# At what hole density does a silicon cap on germanium start to fill?

## Question

Consider a p-channel gate stack made of a metal gate, an oxide, a thin undoped silicon cap of thickness $t$, and a buried channel of Ge or SiGe. Suppose that the valence-band offset $\Delta E_v$ favours holes in the channel, while a negative gate voltage pulls them toward the oxide. Up to what sheet density do the holes stay in the channel?

Dimensional analysis suggests $\varepsilon\,\Delta E_v/(q^2t)$, with $q$ the elementary charge, but the stack has three permittivities and I cannot tell which one belongs there. Also, when I equate the energy with all holes in the channel to the energy with all holes in the cap, I get twice this density. Which is right, what has to be assumed, and what comes out for a 3 nm cap on Si$_{1-x}$Ge$_x$ with $x$ = 0.25?

## Answer

At zero temperature, and with depletion charge, confinement energies and band filling left out, the holes stay in the buried channel up to the sheet density

$$p^*=\frac{\varepsilon_{\rm Si}\,\Delta E_v}{q^2\,t},$$

where $\varepsilon_{\rm Si}$ is the permittivity of the cap. At this density the potential drop across the cap, multiplied by $q$, cancels the valence-band offset.

### 1. Conventions and premises

The coordinate $z$ is normal to the layers and increases from the gate into the semiconductor. The oxide occupies $-t_{\rm ox}<z<0$, the cap $0\le z<t$, and the channel $z\ge t$. Units are SI and $q>0$. The permittivities $\varepsilon_{\rm ox}$, $\varepsilon_{\rm Si}$ and $\varepsilon_{\rm ch}$ are static and absolute, so that $\varepsilon_{\rm Si}=\kappa_{\rm Si}\varepsilon_0$ with $\kappa_{\rm Si}$ the dielectric constant of silicon.

Let $E_v(z)$ be the valence-band edge on the electron energy scale. The offset $\Delta E_v$ is the value of $E_v$ just on the channel side of $z=t$ minus its value just on the cap side, and it is taken to be positive. A hole is a missing electron, so its energy at the band edge is $-E_v$ plus a constant. An electrostatic potential $\phi$ shifts electron energies by $-q\phi$ and hole energies by $+q\phi$. With a suitable choice of the constant, the hole energy is

$$U(z)=\begin{cases}q\phi(z)+\Delta E_v, & 0\le z<t,\\ q\phi(z), & z\ge t.\end{cases}\tag{1}$$

The premises are these:

1. **Layers.** The layers are flat and laterally uniform, with abrupt interfaces, and each is a linear dielectric of constant permittivity. Holes cannot enter the oxide. The offset does not depend on bias, and it includes any dipole at the cap–channel interface, so that $\phi$ is continuous there.
2. **Charge.** The cap and the channel contain no charge other than the holes: no depletion charge, no electrons, and no fixed charge at the interface between them. The electric field vanishes deep in the channel.
3. **Hole energy.** A hole at depth $z$ has the energy $U(z)$, with $\phi$ the mean potential of all charges. It has no confinement energy, and any number of holes can share one energy, so there is no band-filling energy either.
4. **Equilibrium.** The holes in cap and channel share one chemical potential $\mu$, and the temperature is zero. The gate sets their total number per unit area, $p_s>0$.

Under premises 3 and 4, a hole that could reach a position of lower $U$ would lower the energy of the system by moving there. Equilibrium therefore requires

$$U(z)\ge\mu\ \text{ for all } z\ge0,\qquad U(z)=\mu\ \text{ wherever there are holes}.\tag{2}$$

### 2. The field from Gauss's law

Let $n(z)$ be the number of holes per unit volume, which may include infinitely thin sheets. Define $P(z)$ as the number of holes per unit area that lie deeper than $z$:

$$P(z)=\int_z^\infty n(z')\,dz'.$$

By premise 2, Gauss's law for the $z$ component $D$ of the displacement field reads $dD/dz=qn$ in the semiconductor, with $D(\infty)=0$. Integration from $z$ to infinity gives $0-D(z)=qP(z)$. Since $D=-\varepsilon\,d\phi/dz$, with $\varepsilon(z)$ the local permittivity,

$$D(z)=-qP(z),\qquad \frac{d\phi}{dz}=\frac{qP(z)}{\varepsilon(z)}.\tag{3}$$

The offset term in (1) is constant within each layer, so inside the cap and inside the channel

$$\frac{dU}{dz}=\frac{q^2P(z)}{\varepsilon(z)}\ge0.\tag{4}$$

The force $-dU/dz$ on a hole thus points toward the gate wherever it is nonzero. Equation (3) also shows that the field at a given depth is fixed by the holes below that depth and by the local permittivity. The gate, the oxide and the holes above that depth do not appear in it.

### 3. The holes form two sheets

Suppose that there were holes inside the cap at a depth $z_1$ with $0<z_1<t$. Then $P(z)>0$ throughout $0<z<z_1$, and (4) gives $U(0)<U(z_1)$. By (2), however, $U(z_1)=\mu$ and $U(0)\ge\mu$, which is a contradiction. Any holes in the cap must therefore sit at $z=0$, against the oxide.

The same argument applies in the channel. Holes at $z_1>t$ would make $P(z)>0$ between $t$ and $z_1$, so that $U(t)<U(z_1)=\mu$, again contrary to (2). Any holes in the channel must sit at $z=t$, against the cap.

The distribution thus consists of a cap sheet of density $p_c$ at $z=0$ and a buried sheet of density $p_b$ at $z=t$, with

$$p_s=p_b+p_c,\qquad p_b\ge0,\qquad p_c\ge0.\tag{5}$$

Inside the cap $P(z)=p_b$, because the cap sheet lies above every interior point and the buried sheet lies below. By (3) the field in the cap is uniform, and its magnitude $F$ and the potential drop are

$$F=\frac{qp_b}{\varepsilon_{\rm Si}},\qquad \phi(t)-\phi(0)=\frac{qp_bt}{\varepsilon_{\rm Si}}.\tag{6}$$

Below the buried sheet $P=0$, and the potential is flat.

### 4. The threshold

Let $S=U(0)-U(t)$ be the energy needed to take one hole from the buried sheet to the cap sheet. From (1) and (6),

$$S=\Delta E_v-q\,[\phi(t)-\phi(0)]=\Delta E_v-\frac{q^2t}{\varepsilon_{\rm Si}}\,p_b.\tag{7}$$

The hole pays the offset on entering the cap and regains the energy $qFt$ on crossing it. The two contributions cancel when $p_b$ equals

$$\boxed{\,p^*=\frac{\varepsilon_{\rm Si}\,\Delta E_v}{q^2\,t}\,}\tag{8}$$

and (7) can be written $S=\Delta E_v(1-p_b/p^*)$. There are three possible signs of $S$, and each can be tested against (2).

- **$S>0$.** Then $U(0)>U(t)\ge\mu$, so the cap is empty and $p_b=p_s$. This is consistent with $S>0$ if and only if $p_s<p^*$.
- **$S=0$.** Then $p_b=p^*$, and (5) gives $p_c=p_s-p^*$. This is non-negative if and only if $p_s\ge p^*$.
- **$S<0$.** Then $U(t)>U(0)\ge\mu$, so the channel is empty. But $p_b=0$ in (7) gives $S=\Delta E_v>0$, so this case cannot occur.

For each $p_s$ there is therefore a single equilibrium:

$$p_b=\min(p_s,\,p^*),\qquad p_c=\max(0,\,p_s-p^*).\tag{9}$$

Under premises 1–4 the cap is empty up to $p_s=p^*$. Beyond that density the channel population stays at $p^*$, and every added hole goes to the cap. The channel saturates because a further buried hole would increase the field in the cap and make $S$ negative, whereas a hole added at $z=0$ leaves that field unchanged.

The permittivity in (8) is that of silicon because the potential difference between the two sheets develops entirely in the cap. The channel material enters through $\Delta E_v$ alone, so the formula holds for Ge and for SiGe alike, given a positive offset.

At and above the threshold, (6) and (8) give the cap field $F^*=\Delta E_v/(qt)$. The hole energy in the cap is then

$$U(z)-\mu=\Delta E_v\,\frac{z}{t},\qquad 0\le z<t.\tag{10}$$

The two sheets have the same energy, but a triangular barrier of height $\Delta E_v$ still separates them. Their common chemical potential across this barrier is supplied by premise 4.

### 5. The energy argument and the factor of two

Hold $p_s$ fixed, so that the gate charge is fixed and the voltage source does no work, and regard $p_b$ as a variable. The energy per unit area has three parts. Each hole in the cap costs the offset $\Delta E_v$. The field in the cap has the energy density $D^2/(2\varepsilon_{\rm Si})$, with $D=-qp_b$, over the thickness $t$. The field in the oxide depends on $p_s$ but not on how it is divided, so its energy $W_{\rm ox}$ is a constant. The sum is

$$W(p_b)=\Delta E_v\,(p_s-p_b)+\frac{q^2t}{2\varepsilon_{\rm Si}}\,p_b^2+W_{\rm ox}.\tag{11}$$

Differentiation gives $dW/dp_b=-\Delta E_v+q^2tp_b/\varepsilon_{\rm Si}=-S$, in agreement with the meaning of $S$ in (7). Completing the square,

$$W(p_b)=W(p^*)+\frac{q^2t}{2\varepsilon_{\rm Si}}\,(p_b-p^*)^2.\tag{12}$$

On the allowed interval $0\le p_b\le p_s$, this parabola is lowest at the end point $p_s$ if $p_s<p^*$, and at $p^*$ otherwise. Minimising the energy thus reproduces (9).

Your comparison sets $W(p_s)$, with all holes buried, equal to $W(0)$, with all holes in the cap. The parabola is symmetric about $p^*$, so this happens at $p_s=2p^*$. Neither state is the equilibrium at that density: by (12), both lie above the state $p_b=p_c=p^*$ by $\Delta E_v\,p^*/2$ per unit area.

The factor of two is the ratio of a marginal energy to an average energy. The field energy of the cap per buried hole is $q^2tp_b/(2\varepsilon_{\rm Si})$, but removing one buried hole releases $q^2tp_b/\varepsilon_{\rm Si}$, because the energy is quadratic in $p_b$. The cap starts to fill when moving the first hole pays, so the marginal energy is the one to compare with $\Delta E_v$.

### 6. Gate voltage and capacitance

Add the premises that the gate is an ideal metal at voltage $V_G$, that a contact holds $\mu$ fixed, and that any charge or dipole in the oxide or at its faces is independent of bias. Let $V_0$ be the gate voltage at which $p_s$ tends to zero. The gate work function and the fixed charges and dipoles each contribute a constant to $V_G$, and these constants are contained in $V_0$. Define the gate drive $V=V_0-V_G$ and the capacitances per unit area

$$C_{\rm ox}=\frac{\varepsilon_{\rm ox}}{t_{\rm ox}},\qquad C_{\rm cap}=\frac{\varepsilon_{\rm Si}}{t}.$$

By (9) the buried sheet is occupied for every $p_s>0$. Hence $q\phi(t)=\mu$ does not change with bias, and $V$ is the sum of the changes in the drops across oxide and cap. The holes change the displacement field in the oxide by $-qp_s$, which adds a drop $qp_s/C_{\rm ox}$. With the drop (6) across the cap,

$$V=\frac{qp_s}{C_{\rm ox}}+\frac{qp_b}{C_{\rm cap}}.\tag{13}$$

At the threshold $p_s=p_b=p^*$, and (8) reads $qp^*=C_{\rm cap}\Delta E_v/q$. The cap therefore starts to fill at the drive

$$V^*=\frac{\Delta E_v}{q}\left(1+\frac{C_{\rm cap}}{C_{\rm ox}}\right).\tag{14}$$

The oxide thus affects the voltage at which the threshold is reached, although it does not affect the threshold density.

The quasi-static capacitance per unit area is $C=q\,dp_s/dV$. In (13), $dp_b/dp_s$ is 1 below the threshold and 0 above it, so

$$C=\begin{cases}\left(1/C_{\rm ox}+1/C_{\rm cap}\right)^{-1}, & 0<V<V^*,\\ C_{\rm ox}, & V>V^*.\end{cases}\tag{15}$$

The capacitance steps up at $V^*$, because the added charge then appears at the oxide interface instead of one cap thickness below it. At fixed offset, a thinner cap raises both $p^*$ and the capacitance below the threshold.

### 7. An extended model: depletion charge, level energies and temperature

Keep premise 1 and the common chemical potential, and now take it as a premise that the holes form two sheets at $z=0$ and $z=t$. Replace the rest by the following:

- A fixed number $N_d$ of ionised donors per unit area lies at $z>t$, and the field vanishes below them.
- The lowest level of each sheet lies above the local band edge by a fixed confinement energy, so the levels are $U_c=U(0)+\delta_c$ and $U_b=U(t)+\delta_b$.
- Each sheet is one two-dimensional parabolic band with twofold degeneracy and the same in-plane mass $m$.

A band of this kind has $2\pi k^2/(2\pi)^2$ states per unit area with wave number below $k$. With the kinetic energy $E=\hbar^2k^2/(2m)$ this number is $mE/(\pi\hbar^2)$, so the density of states is the constant $g=m/(\pi\hbar^2)$.

The donors are positive and lie below the cap, so Gauss's law replaces $p_b$ by $p_b+N_d$ in (6). The separation of the two levels becomes

$$S=U_c-U_b=\Delta E_v+\delta_c-\delta_b-\frac{q^2t}{\varepsilon_{\rm Si}}\,(p_b+N_d).\tag{16}$$

**Onset at zero temperature.** The buried band is filled up to $\mu=U_b+p_b/g$. The cap starts to fill when $\mu$ reaches $U_c$, that is, when $S=p_b/g$. Inserting (16) and collecting the terms in $p_b$,

$$\left(\frac{q^2t}{\varepsilon_{\rm Si}}+\frac1g\right)p_b=\Delta E_v+\delta_c-\delta_b-\frac{q^2t}{\varepsilon_{\rm Si}}\,N_d.$$

Division by $q^2t/\varepsilon_{\rm Si}=\Delta E_v/p^*$ gives the onset density

$$p_{\rm on}=\frac{p^*\left[1+(\delta_c-\delta_b)/\Delta E_v\right]-N_d}{1+\gamma},\qquad \gamma=\frac{p^*}{g\,\Delta E_v}.\tag{17}$$

We take the numerator to be positive; otherwise $S\le0$ already at $p_b=0$, and the cap takes holes from the start. Depletion charge and band filling both lower the onset. The confinement energies enter through their difference, which raises the onset if $\delta_c>\delta_b$ and lowers it if $\delta_c<\delta_b$. Equation (17) reduces to (8) when the three ratios $N_d/p^*$, $(\delta_c-\delta_b)/\Delta E_v$ and $\gamma$ tend to zero.

**Above the onset.** With both bands occupied, $\mu=U_b+p_b/g=U_c+p_c/g$, so $p_b-p_c=gS$. Subtract the onset condition $p_{\rm on}=gS(p_{\rm on})$ and use $g\,dS/dp_b=-1/\gamma$. The result is $p_c=(1+1/\gamma)(p_b-p_{\rm on})$, and eliminating $p_b=p_s-p_c$ gives

$$p_c=\frac{1+\gamma}{1+2\gamma}\,(p_s-p_{\rm on}),\qquad p_s\ge p_{\rm on}.\tag{18}$$

The channel now keeps a fraction $\gamma/(1+2\gamma)$ of the added holes, and the saturation found in (9) is recovered as $\gamma\to0$.

**Finite temperature.** With Fermi–Dirac statistics at temperature $T$, and $k_B$ the Boltzmann constant, sheet $i=b,c$ holds

$$p_i=\int_{U_i}^\infty\frac{g\,dE}{1+e^{(E-\mu)/k_BT}}=gk_BT\,\ln\left[1+e^{(\mu-U_i)/k_BT}\right].\tag{19}$$

For the buried sheet this inverts to $e^{(\mu-U_b)/k_BT}=e^{p_b/(gk_BT)}-1$. Substituting into the expression for the cap sheet, with $U_c=U_b+S$, removes $\mu$:

$$p_c=gk_BT\,\ln\left[1+\left(e^{p_b/(gk_BT)}-1\right)e^{-S/k_BT}\right].\tag{20}$$

The right side vanishes at $p_b=0$ and increases with $p_b$, since $S$ decreases. The condition $p_b+p_c=p_s$ therefore has a single solution. It has $p_c>0$ for every $p_s>0$, so the sharp onset becomes a gradual crossover. At $p_b=p_{\rm on}$, where $S=p_{\rm on}/g$, equation (20) gives

$$p_c=gk_BT\,\ln\left[2-e^{-p_{\rm on}/(gk_BT)}\right]<gk_BT\,\ln2,$$

which tends to zero with $T$.

**A scale for the confinement energy.** Take a hole of mass $m$ for motion along $z$, a hard wall at $z=0$, and the ramp (10) continued to all $z>0$. Its Schrödinger equation is

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}+\Delta E_v\,\frac zt\,\psi=E\psi.$$

Put $z=\lambda t\xi$ with $\lambda^3=\hbar^2/(2mt^2\Delta E_v)$. The equation becomes $d^2\psi/d\xi^2=[\xi-E/(\lambda\Delta E_v)]\psi$, whose decaying solution is the Airy function $\mathrm{Ai}[\xi-E/(\lambda\Delta E_v)]$. The wall requires $\psi=0$ at $\xi=0$, so the lowest level of the ramp is

$$\delta_{\rm ramp}=a_1\lambda\,\Delta E_v,\tag{21}$$

where $-a_1$ is the zero of $\mathrm{Ai}$ nearest the origin and $a_1$ = 2.338.

### 8. Numerical illustration

Take a cap with $t$ = 3 nm on Si$_{1-x}$Ge$_x$ with $x$ = 0.25. For the cap we use the compiled static dielectric constant of silicon, $\kappa_{\rm Si}$ = 11.7 (Ioffe Institute, room temperature), and hold it fixed at all temperatures. The alloy is represented by an assumed offset $\Delta E_v$ = 0.2 eV, so the results are those of a model stack with this offset.

Equation (8) gives the density at which the cap starts to fill:

**$p^*$ = 4.31 × 10¹² cm$^{-2}$.**

The field in the cap is then $F^*$ = 0.0667 V/nm, and the potential drop across it is 0.200 V.

For an assumed oxide of thickness 4 nm and assumed dielectric constant 20, equation (14) places the threshold at a gate drive $V^*$ = 0.356 V. By (15), the ratio $C/C_{\rm ox}$ steps there from 0.438 to 1.

For the extended model, assume a depletion charge $N_d$ = 5.0 × 10¹¹ cm$^{-2}$, a hole mass of 0.3 times the free-electron mass, and equal confinement energies $\delta_c=\delta_b$. The depletion charge by itself lowers the onset to 3.81 × 10¹² cm$^{-2}$. The band-filling parameter is $\gamma$ = 0.172, and with both effects (17) gives $p_{\rm on}$ = 3.25 × 10¹² cm$^{-2}$, which is 0.75 of $p^*$.

With the same mass, (21) gives $\lambda$ = 0.413 and $\delta_{\rm ramp}$ = 193 meV, more than half the offset. The choice $\delta_c=\delta_b$ is thus an assumption about the difference of two energies whose scale is not small compared with $\Delta E_v$. By (17), an assumed excess of $\delta_c$ over $\delta_b$ of 10 meV would raise $p_{\rm on}$ by 1.84 × 10¹¹ cm$^{-2}$.

With $\delta_c=\delta_b$, the fraction $p_c/p_s$ of the holes that sit in the cap follows from (9), (18) and (20):

| $p_s$ (cm$^{-2}$) | Premises 1–4 | Extended model, $T=0$ | Extended model, $T$ = 300 K |
|---|---|---|---|
| 2.0 × 10¹² | 0 | 0 | 0.043 |
| 4.0 × 10¹² | 0 | 0.163 | 0.249 |
| 6.0 × 10¹² | 0.282 | 0.399 | 0.414 |
| 8.0 × 10¹² | 0.461 | 0.518 | 0.516 |

The first density lies below both $p_{\rm on}$ and $p^*$, so the holes in the cap at 300 K are there by thermal excitation. The second lies between $p_{\rm on}$ and $p^*$: at zero temperature the cap has started to fill in the extended model and is still empty under premises 1–4. The last two lie above $p^*$, where under premises 1–4 the buried channel holds 4.31 × 10¹² cm$^{-2}$ and the cap takes the remainder.

The plot below shows the cap density $p_c$ against the total density $p_s$ for the three cases of the table, with $t$ = 3 nm and $\Delta E_v$ = 0.2 eV. Under premises 1–4 the cap is empty up to $p^*$ and then takes every added hole, whereas in the extended model at $T=0$ it starts to fill at the lower density $p_{\rm on}$ and takes a fraction 0.87 of the added holes. At 300 K the kink is rounded into a gradual crossover, and the cap holds some holes well below $p_{\rm on}$.

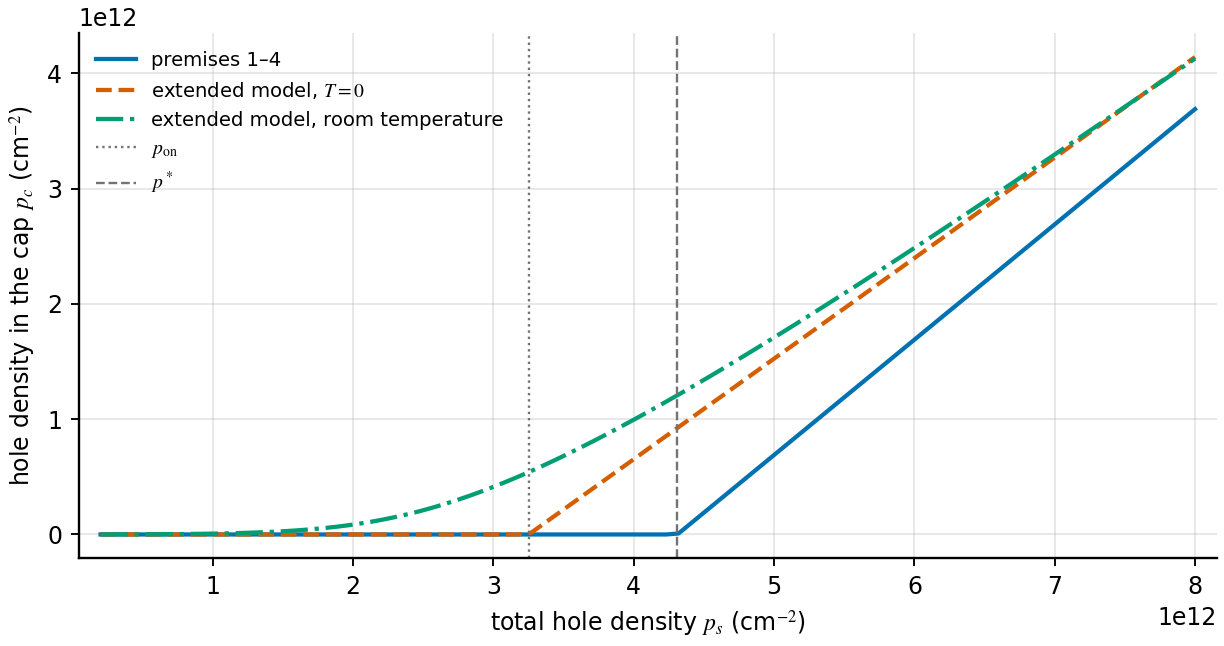

